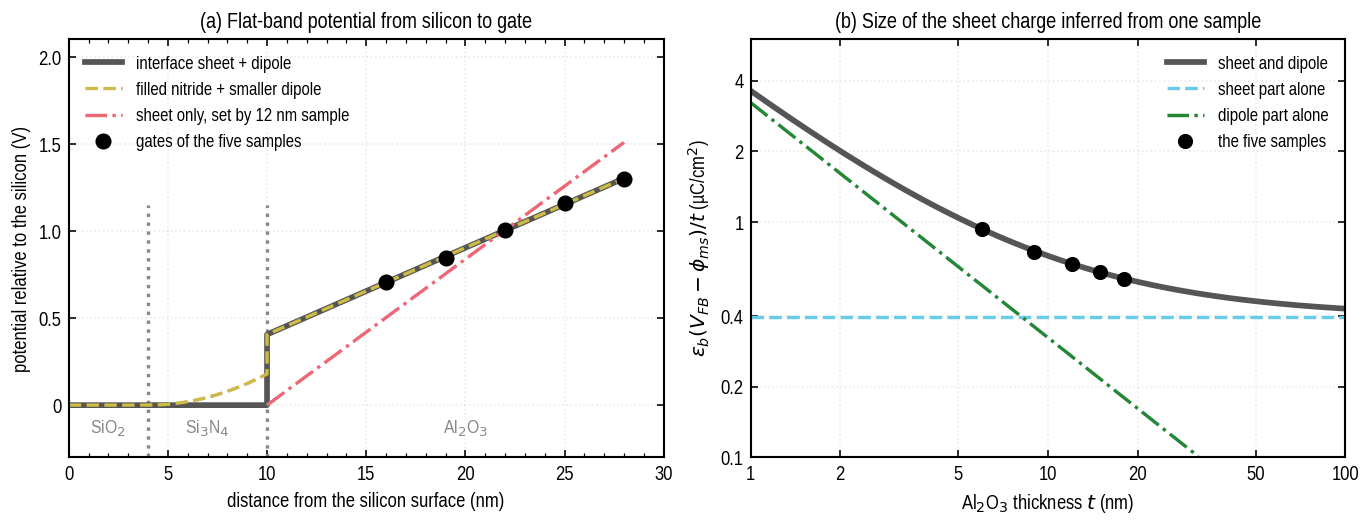

Carry one electron, in thought, from silicon to gate through SiO₂, Si₃N₄ and Al₂O₃. The gate voltage is held at the flat-band value $V_{FB}$, at which there is no field in the silicon. The curves come from an electrostatic model fitted to five invented flat-band voltages, for samples that differ only in Al₂O₃ thickness $t$. Panel (a) shows the electrostatic potential alone, without the energy barriers between the materials.

**1. On the dark grey path, where does the electron first feel a force, and which way does it push?**

At the second dotted line. Up to there the path is level, because no charge has been passed and the field is still zero. Then come a vertical step and a steady ramp, both upwards. An electron loses potential energy where the potential rises, so both drive it towards the gate.

The step is a dipole layer: two opposite sheets of charge, with a field only between them. The ramp comes from a sheet of trapped negative charge at the same interface, which repels the electron from behind. It climbs about 0.9 V in 18 nm, a field strength of 0.05 V/nm, or 0.5 MV/cm.

**2. How thick must the Al₂O₃ be for the ramp to give the electron as much energy as the step did?**

Panel (b) holds the answer where the green and light blue lines cross. To check it in panel (a), go that far to the right of the second dotted line. The grey path there stands twice as high as at the top of its step.

In a thinner layer the electron gets most of its energy from the dipole; in a thicker one, from the sheet. The crossing lies between the thicknesses of the two thinnest samples, so neither contribution is negligible in any of the five.

**3. Suppose only the 12 nm sample had been made, and its whole shift was blamed on the sheet. How wrong is the charge, and would a thicker sample help?**

The electron would then follow the salmon line: no step, but a steeper ramp. This line meets the middle black point by construction. It passes about 0.2 V below the first point and about 0.2 V above the last.

Panel (b) turns the same mistake into charge. Its vertical axis is the size of the sheet charge inferred from a single sample, where $\varepsilon_b$ is the permittivity of Al₂O₃ and $\phi_{ms}$ the gate–silicon work-function difference in volts. At 12 nm the grey curve reads about 0.67 µC/cm², against 0.40 for the sheet itself, so the charge is overestimated by a factor of 1.7.

A thicker layer helps, but slowly. The relative excess equals the dipole part divided by the sheet part, which falls only as $1/t$. To bring it down to 10 %, the Al₂O₃ must be ten times as thick as at the crossing. Two different thicknesses do better, since their difference removes the constant step.

**4. The yellow path starts to rise inside the nitride, yet reaches the same gate potentials. Could charge lying deeper make the dipole unnecessary?**

On this path the same total charge fills the nitride evenly. The electron leaves more of it behind with every nanometre, so the force grows and the path curves upwards. By the top of the nitride it has already gained part of the potential, and a smaller step supplies the rest. Beyond that point the two paths coincide. Changing the Al₂O₃ thickness therefore cannot tell them apart.

Now put all the charge at one depth. Below the Al₂O₃, the electron crosses nitride with the full field behind it. The relative permittivities are 9.0 for Al₂O₃ and 7.5 for nitride, so this field is

$$0.05\ \text{V/nm}\times\frac{9.0}{7.5}=0.06\ \text{V/nm}.$$

Charge at the lower face of the 6 nm nitride therefore supplies 0.36 V of the grey step's 0.41 V. Charge about 0.4 nm deeper, inside the SiO₂, would supply all of it, because the lower permittivity there (3.9) raises the field to about 0.115 V/nm. So the model needs a dipole only if the charge stays within the nitride.

Even then, the missing 0.05 V is weak evidence: an error of 0.1 eV in the assumed gate work function would cover it. The slope is the sturdier result. It gives the total charge below the Al₂O₃ whatever its depth, provided that all samples hold equal charge and the Al₂O₃ itself holds none.